Hall-to-discharge current density ratio in a magnetron

1. On the symbols.

A planar magnetron is described in right-handed cylindrical coordinates (r, φ, z), with the target, which is the cathode, in the plane z = 0 and the plasma at z > 0. Units are SI. The electron has mass m and charge −e, with e > 0. The electrons have density n, mean velocity u, flux Γ = nu and current density J = −eΓ. The magnetic field is written Bb, with magnitude B > 0 and unit vector b. It is prescribed, steady and independent of φ, and it lies in the meridional (r, z) plane. The electron cyclotron frequency is the positive angular frequency

ω_ce = eB/m.   (1)

2. On the words "across the field".

Two independent directions are perpendicular to b. One is the azimuthal unit vector e_φ. The other lies in the meridional plane and is defined by e_⊥ = e_φ × b. The three vectors form a right-handed orthonormal set:

e_⊥ × e_φ = b,   e_φ × b = e_⊥,   b × e_⊥ = e_φ.   (2)

The component J_φ is called the Hall current density and J_⊥ the cross-field electron current density. With u = u_⊥e_⊥ + u_φe_φ + u_∥b, the rules (2) give

u × Bb = Bu_φ e_⊥ − Bu_⊥ e_φ.   (3)

The flow along the field has dropped out. At the top of a field line that arches over the target, the polarity is chosen so that b = −e_r. There e_⊥ = e_z, and u_⊥ > 0 describes electrons moving away from the target.

3. On the equation of motion and its premises.

Let E be the electric field and F_c the force per unit volume that collisions exert on the electrons. With an isotropic electron pressure p, the first velocity moment of the Boltzmann equation is

m ∂Γ/∂t + m∇·(nuu) = −en(E + u × Bb) − ∇p + F_c.   (4)

Four premises are used.

(P1) All fields and flows are steady and independent of φ.
(P2) The pressure is isotropic, p = nk_BT_e, with T_e the electron temperature.
(P3) The collision force is F_c = −mnν_m u, with a momentum-transfer frequency ν_m > 0.
(P4) Electron inertia, the left side of (4), is dropped.

Under these premises (4) becomes

0 = −en(E + u × Bb) − ∇p − mnν_m u.   (5)

No premise restricts the size of ω_ce/ν_m, and n, T_e, B and ν_m may vary with r and z.

4. On what ν_m counts.

Let an electron of velocity v scatter elastically from atoms of density n_g, taken as infinitely heavy and at rest. A deflection through the angle χ removes the fraction 1 − cos χ of its momentum along the original direction. The sideways momentum averages to zero when the scattering is symmetric about that direction. The mean momentum is therefore lost at the rate ν = n_g|v|σ_m, where σ_m is the differential cross section integrated over solid angle with the weight 1 − cos χ. For a velocity distribution f normalised to n,

F_c = −m ∫ ν v f d³v.   (6)

If ν is independent of speed, it comes out of the integral and (P3) follows, with ν_m = n_g k_m and the rate coefficient k_m = |v|σ_m. If ν depends on speed, the azimuthal component of (6) can still be written −mν_mΓ_φ for Γ_φ ≠ 0, provided ν_m stands for ∫ν v_φ f d³v divided by ∫v_φ f d³v. This weighted mean depends on the shape of f. In what follows ν is taken as independent of speed, so that ν_m is the same for every way of driving the flow.

5. On the absence of an azimuthal drive.

Axisymmetry gives ∂p/∂φ = 0 directly. It does not by itself remove E_φ, since an induced electric field can be axisymmetric. Apply Faraday's law to a circle of radius r about the axis. Because E_φ is constant on the circle, the line integral of E is 2πrE_φ, and this equals minus the rate of change of the enclosed magnetic flux. The flux is steady by (P1), so E_φ = 0. Both halves of (P1) have now been used, together with the fact that the azimuthal path closes on itself within the plasma.

6. On the azimuthal balance, which gives the result.

Take the component of (5) along e_φ. The electric and pressure terms vanish by comment 5. By (3) the magnetic term is −en(−Bu_⊥) = +enBu_⊥. What remains, after division by n, is

eBu_⊥ = mν_m u_φ.   (7)

The magnetic force on the cross-field flow pushes the electrons round the axis, and friction balances that push. Both current components carry the same factor −en, so wherever J_⊥ ≠ 0,

J_φ/J_⊥ = u_φ/u_⊥ = ω_ce/ν_m ≡ β.   (8)

The number β is the Hall parameter. It is positive, so J_φ and J_⊥ have the same sign in the frame (2). At the top of the arch, electrons leaving the target circulate along +e_φ, and both current components are negative. Reversing the magnets reverses b and e_⊥, so the same flow away from the target then circulates the other way.

An added azimuthal magnetic field B_φe_φ leaves (8) unchanged, because u × e_φ has no component along e_φ. In that case B and b in (1) to (3) refer to the meridional part of the field. The remaining comments keep B_φ = 0.

7. On where the electric field and the pressure have gone.

They appear in the component of (5) along e_⊥. Write ∂_⊥ for the derivative in that direction and combine the two forces into one driving field,

G = −E_⊥ − (∂_⊥p)/(en).   (9)

The force per electron along e_⊥ from these two sources is eG. With (3), and with mν_m/e = B/β, the cross-field balance reads

G = Bu_φ + (mν_m/e)u_⊥ = B(u_φ + u_⊥/β).   (10)

Inserting u_φ = βu_⊥ gives G = Bu_⊥(β + 1/β), and hence

u_⊥ = (G/B) β/(1 + β²),   u_φ = (G/B) β²/(1 + β²).   (11)

Both components are proportional to the same G, which cancels in their ratio. Equation (8) therefore holds for a flow driven by the electric field, by the pressure gradient or by any mixture of the two. If the two drives cancel, both components vanish and the ratio is undefined.

For β → ∞ at fixed G and B, (11) gives u_⊥ → 0 and u_φ → G/B. By (2), this limit is the azimuthal component of [E + ∇p/(en)] × b/B, the sum of the E × B drift and the electron diamagnetic drift. The J_φ in (8) is thus the whole azimuthal electron current, diamagnetic part included.

For uniform T_e, (9) and (11) give Γ_⊥ = −μ_⊥nE_⊥ − D_⊥∂_⊥n, with the cross-field mobility and diffusion coefficient

μ_⊥ = β/[B(1 + β²)],   D_⊥ = μ_⊥k_BT_e/e.   (12)

The factor β/(1 + β²) is unchanged when β is replaced by 1/β. At a given B, a mobility below its maximum 1/(2B) therefore corresponds to two collision frequencies, whereas the current ratio (8) corresponds to one.

8. On why single orbits give the same ratio for both drives.

Take a uniform magnetic field and local Cartesian axes, x along e_⊥ and y along e_φ, and write ω for ω_ce. Let collisions occur at random at the rate ν_m, each leaving the electron with an isotropically distributed velocity. The time t since the last collision then has the probability density ν_m exp(−ν_m t). Between collisions,

dv_x/dt = −eE_⊥/m − ωv_y,   dv_y/dt = ωv_x.

First let the density and temperature be uniform, so that G = −E_⊥, taken as constant. The equations are linear and the mean velocity just after a collision is zero. The mean velocity of the electrons of age t is therefore the solution that starts from rest:

(mean v_x, mean v_y) = (G/B)(sin ωt, 1 − cos ωt).   (13)

Next let E = 0, let T_e be uniform and let n vary linearly with x over the region that the orbits sample. An electron that starts with velocity components (a₁, a₂) has, at age t,

v_x = a₁ cos ωt − a₂ sin ωt,
v_y = a₁ sin ωt + a₂ cos ωt,
Δx = [a₁ sin ωt − a₂(1 − cos ωt)]/ω,

where the displacement Δx is the time integral of v_x. An electron now at x started from x − Δx, where the rate of collisions per unit volume is proportional to n − Δx dn/dx. The mean velocity at x is consequently −(1/n)(dn/dx) times the mean of vΔx. Isotropy gives a₁² and a₂² the mean k_BT_e/m and gives a₁a₂ the mean zero, so

mean of v_xΔx = [k_BT_e/(mω)] sin ωt,
mean of v_yΔx = [k_BT_e/(mω)] (1 − cos ωt).

Since mω = eB, and (9) now gives G = −[k_BT_e/(en)] dn/dx, the mean velocity is again (13). The two drives produce the same function of age. Averaging over age, with t running from 0 to ∞, gives

∫ ν_m exp(−ν_m t) sin ωt dt = β/(1 + β²),
∫ ν_m exp(−ν_m t)(1 − cos ωt) dt = β²/(1 + β²).   (14)

These averages reproduce (11), and with it the ratio (8).

9. On the size of the inertia that was dropped.

Keep (P1) to (P3) and restore the left side of (4). The product rule gives ∇·(nuu) = u∇·Γ + n(u·∇)u. Steady continuity gives ∇·Γ = nν_iz, where ν_iz is the net rate of electron production per electron. For an axisymmetric flow the azimuthal component of (u·∇)u is

u_r ∂u_φ/∂r + u_z ∂u_φ/∂z + u_r u_φ/r = (1/r) u·∇(ru_φ).

Where u_φ ≠ 0, the azimuthal inertia term is therefore mnu_φν_in, with

ν_in = ν_iz + u·∇ ln|ru_φ|.   (15)

It has the same form as the friction. The azimuthal balance becomes eBu_⊥ = m(ν_m + ν_in)u_φ, so that

J_φ/J_⊥ = ω_ce/(ν_m + ν_in).   (16)

For the current ratio, (P4) thus amounts to the condition |ν_in| ≪ ν_m. The centrifugal term −mnu_φ²/r of the inertia points along e_r. It can alter the cross-field balance (10), but it does not enter the azimuthal one.

10. On how anomalous transport enters.

Anomalous transport here means the cross-field flux carried by correlated fluctuations of density and electric field. An azimuthal fluctuating field is excluded by (P1), so the balance has to be derived again. Replace (P1) by the premise that the plasma is statistically steady and that E = −∇Φ, with a single-valued potential Φ that may depend on φ and time. Keep (P2) to (P4), and let B and ν_m be free of fluctuations. The azimuthal component of (5), written with fluxes, is

0 = −enE_φ − (1/r) ∂p/∂φ + eBΓ_⊥ − mν_mΓ_φ.

Let ⟨…⟩ denote the mean over φ and time at fixed r and z, and let δ mark the departure from this mean. The φ derivative of a single-valued function integrates to zero round a circle. The pressure term therefore has zero mean, and so has E_φ. The product nE_φ keeps the mean ⟨δn δE_φ⟩. The last two terms are linear in the fluxes, so

eB⟨Γ_⊥⟩ = mν_m⟨Γ_φ⟩ + e⟨δn δE_φ⟩.   (17)

Division by eB shows that the correlation adds ⟨δn δE_φ⟩/B to the cross-field flux. This is the mean flux of the fluctuating E × B drift δE_φ/B. For ⟨Γ_φ⟩ ≠ 0 define

ν_an = e⟨δn δE_φ⟩/(m⟨Γ_φ⟩),   ν_eff = ν_m + ν_an.   (18)

The right side of (17) is then mν_eff⟨Γ_φ⟩, and

⟨J_φ⟩/⟨J_⊥⟩ = ω_ce/ν_eff ≡ β_eff.   (19)

A reading of the mean current ratio and of B thus gives ν_eff, anomalous transport included. By (17) and (18), the correlation carries the share ν_an/ν_eff of the cross-field flux. Any further azimuthal force per unit volume F_φ, such as a viscous stress or a restored inertia term, enters (17) in the same way and adds −⟨F_φ⟩/(m⟨Γ_φ⟩) to ν_eff. The ratio gives the sum of these contributions and does not separate them.

11. On which fluctuations contribute.

Take one azimuthal wave with positive integer mode number ℓ, angular frequency Ω and phase difference α:

δn = n₁ cos(ℓφ − Ωt),   δΦ = Φ₁ cos(ℓφ − Ωt + α).

Then δE_φ = −(1/r) ∂δΦ/∂φ = E₁ sin(ℓφ − Ωt + α), with E₁ = ℓΦ₁/r. With θ = ℓφ − Ωt, the product δn δE_φ contains cos θ sin(θ + α) = cos θ sin θ cos α + cos²θ sin α. The first term has zero mean and cos²θ has the mean 1/2, so

⟨δn δE_φ⟩ = (1/2) n₁E₁ sin α.   (20)

A wave whose density and potential are in phase contributes nothing, whatever its amplitude. The sign of the contribution follows sin α, so the definition (18) allows ν_an to have either sign.

12. On what ν_eff says about the mobility.

Equation (19) comes from the azimuthal balance and says nothing about the correlation ⟨δn δE_⊥⟩, which appears in the mean of the cross-field balance. Define a second frequency,

ν_⊥ = ν_m + e⟨δn δE_⊥⟩/(m⟨Γ_⊥⟩).

From here on, let u stand for ⟨Γ⟩/⟨n⟩, and form G by (9) from the mean density, field and pressure. The mean cross-field balance is then G = Bu_φ + (mν_⊥/e)u_⊥. With u_φ = β_eff u_⊥ it gives

μ_⊥ = u_⊥/G = 1/[B(β_eff + ν_⊥/ω_ce)].   (21)

Equation (12) holds with β_eff in place of β under the additional premise ν_⊥ = ν_eff, that of an isotropic effective friction. Under the weaker premise 0 ≤ ν_⊥ ≤ ν_eff, the product Bμ_⊥ lies between β_eff/(1 + β_eff²) and 1/β_eff. These bounds differ by the factor 1 + 1/β_eff².

13. On the words "discharge current".

All currents from here on are mean values, and the brackets are omitted. The ions are taken to carry no azimuthal current. The discharge current density J_d across the field is the sum of the electron part J_⊥ and an ion part. With the electron fraction f_e = J_⊥/J_d, equation (19) becomes

J_φ/J_d = f_e ω_ce/ν_eff.   (22)

The Hall-to-discharge current density ratio equals the effective Hall parameter where the electrons carry the whole cross-field current. Where ions move towards the target and electrons away from it, their currents have the same sign and 0 < f_e < 1. A positive reading of J_φ/J_d, evaluated with f_e = 1, then gives an upper bound on ν_eff.

Total currents need a further step, because the two currents cross different surfaces. Take a narrow ring of plasma with mean radius r₀, radial width w and height d. Within it, treat the field as radial and the current densities as uniform, and let the whole discharge current pass through it along z. The Hall current crosses the meridional section, so I_H = J_φwd. The discharge current crosses the annulus, so I_d = 2πr₀wJ_d. The width cancels:

I_H/I_d = (J_φ/J_d) d/(2πr₀).   (23)

The range of validity follows from the steps. Equation (8) rests on the field of comment 1 and on (P1) to (P4). Equations (19) and (22) rest on the premises of comment 10 in place of (P1). Equation (23) needs the uniform ring as well.

14. A numerical illustration.

Consider a dc magnetron with a copper target in argon. At the top of a field arch let B = 20 mT, and take as given a reading J_φ/J_d = 8 of the local current densities. Assume that the electrons carry the whole cross-field current there, f_e = 1, so that β_eff = 8.0. Equations (1) and (22) give

ω_ce = 3.52 × 10⁹ s⁻¹,
ν_eff = f_e ω_ce/(J_φ/J_d) = 4.40 × 10⁸ s⁻¹.

No property of the target or of the gas has entered these two values. The values that follow rest on further assumed parameters and belong to the model that these define.

For the collisions, assume a gas pressure p_g = 0.5 Pa, a gas temperature T_g = 300 K and a rate coefficient k_m = 1.0 × 10⁻¹³ m³/s, and count no collisions with sputtered atoms or ions. The ideal gas law gives n_g = p_g/(k_BT_g) = 1.21 × 10²⁰ m⁻³, so ν_m = n_g k_m = 1.21 × 10⁷ s⁻¹. By (8), these collisions acting alone would give a current ratio of 291. The frequency inferred from the reading is 36.4 times ν_m.

For the flow, assume a mean electron density of 2.0 × 10¹⁷ m⁻³ and |J_d| = 200 A/m², with the electrons moving away from the target. Then u_⊥ = f_e|J_d|/(e⟨n⟩) = 6240 m/s and u_φ = β_eff u_⊥ = 4.99 × 10⁴ m/s. Assume also u_∥ = 0, ν_iz = 1.0 × 10⁵ s⁻¹, and |∂_⊥ ln|ru_φ|| ≤ 1/L with L = 10 mm. Applied to the mean flow, (15) gives |ν_in| ≤ ν_iz + u_⊥/L = 7.24 × 10⁵ s⁻¹, which is less than one per cent of ν_eff.

Attribute the whole difference between ν_eff and ν_m to the correlation in (18). Then ν_an = 4.28 × 10⁸ s⁻¹, and the fluctuations carry 97.3 per cent of the cross-field electron flux. By (17), this requires ⟨δn δE_φ⟩/⟨n⟩ = (ν_an/ν_eff)Bu_⊥ = 121 V/m. For a single wave with an assumed relative amplitude n₁/⟨n⟩ = 0.2 and an assumed phase difference α = π/2, equation (20) gives the field amplitude E₁ = 1210 V/m.

With isotropic effective friction and an assumed uniform k_BT_e = 3 eV, equation (12) gives μ_⊥ = 6.15 m²/(V s) and D_⊥ = 18.5 m²/s. The driving field is G = u_⊥/μ_⊥ = 1010 V/m, however it is divided between electric field and pressure gradient.

The current ratio (22) falls steadily as ν_eff rises, so a reading picks out one frequency, whereas the scaled mobility Bμ_⊥ from (12) peaks at 1/2 where ν_eff = ω_ce and takes each smaller value twice. Both curves are drawn for B = 20 mT and f_e = 1, the mobility with isotropic effective friction. Between the two marked frequencies, ν_m and the inferred ν_eff, the ratio drops from 291 to the reading of 8, while the mobility grows almost in proportion to the frequency.

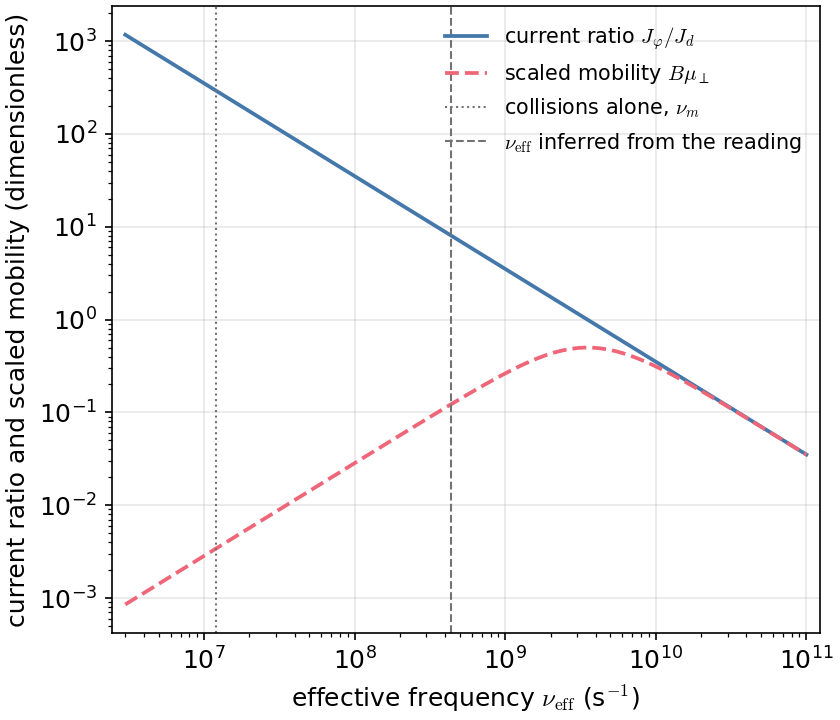

Finally, assume a ring with r₀ = 50 mm and d = 10 mm. Equation (23) gives I_H/I_d = 0.255, so the total Hall current is smaller than the discharge current although its density is 8 times as large. Inserting this ratio of total currents into (22) in place of the ratio of densities would overestimate the frequency by the factor 2πr₀/d = 31.4. The local ratio gives ν_eff = ω_ce/β_eff = 4.40 × 10⁸ s⁻¹.